Adatoms land uniformly on a line, diffuse, and stick for good to the first island they touch. In steady state, with fixed point islands and no capture between adatoms, what happens to an island's supply when it sits closer to one neighbour?

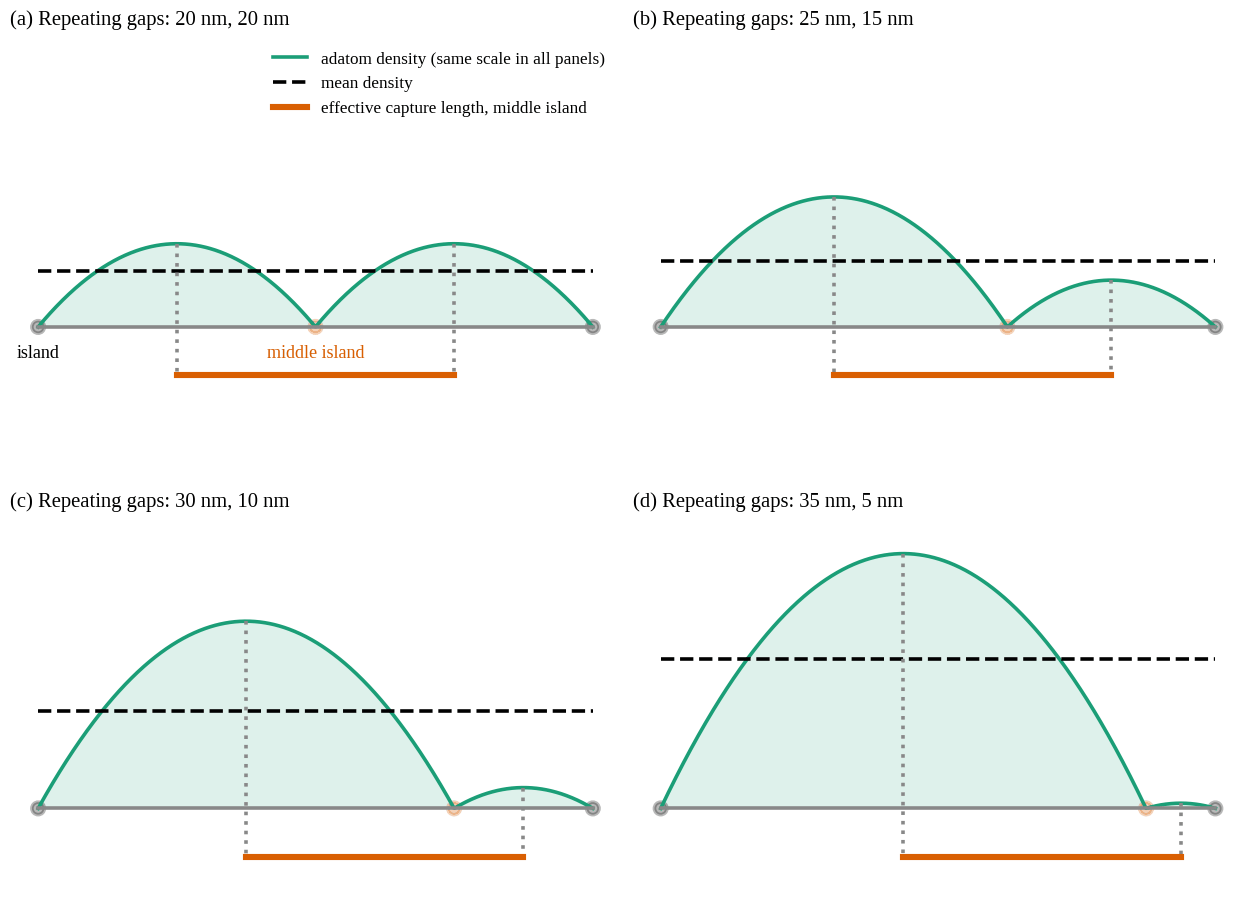

Four panels each show a 40 nm baseline with grey islands at its ends and an orange one between, moving from the centre in (a) towards the right end in (d). Teal density arches span the gaps, touching zero at every island. The left arch roughly triples in height; the right one shrinks almost to the baseline. Dotted lines drop from the peaks to the ends of an orange bar, which shifts right but keeps its length. The dashed mean density rises from below the first panel's peak height to well above it.

Each peak is flat, so adatoms cross it equally both ways. Captures at the orange island must therefore balance landings between the peaks, on 20 nm of line in every panel. In (d) most of the bar lies left of the island: the long gap makes up the short one's loss.

The mean density isn't protected: a gap's adatom content grows as its length cubed, so the mean rises by a factor of $(35^3+5^3)/(2\times20^3)\approx2.7$. Capture per unit mean density falls accordingly.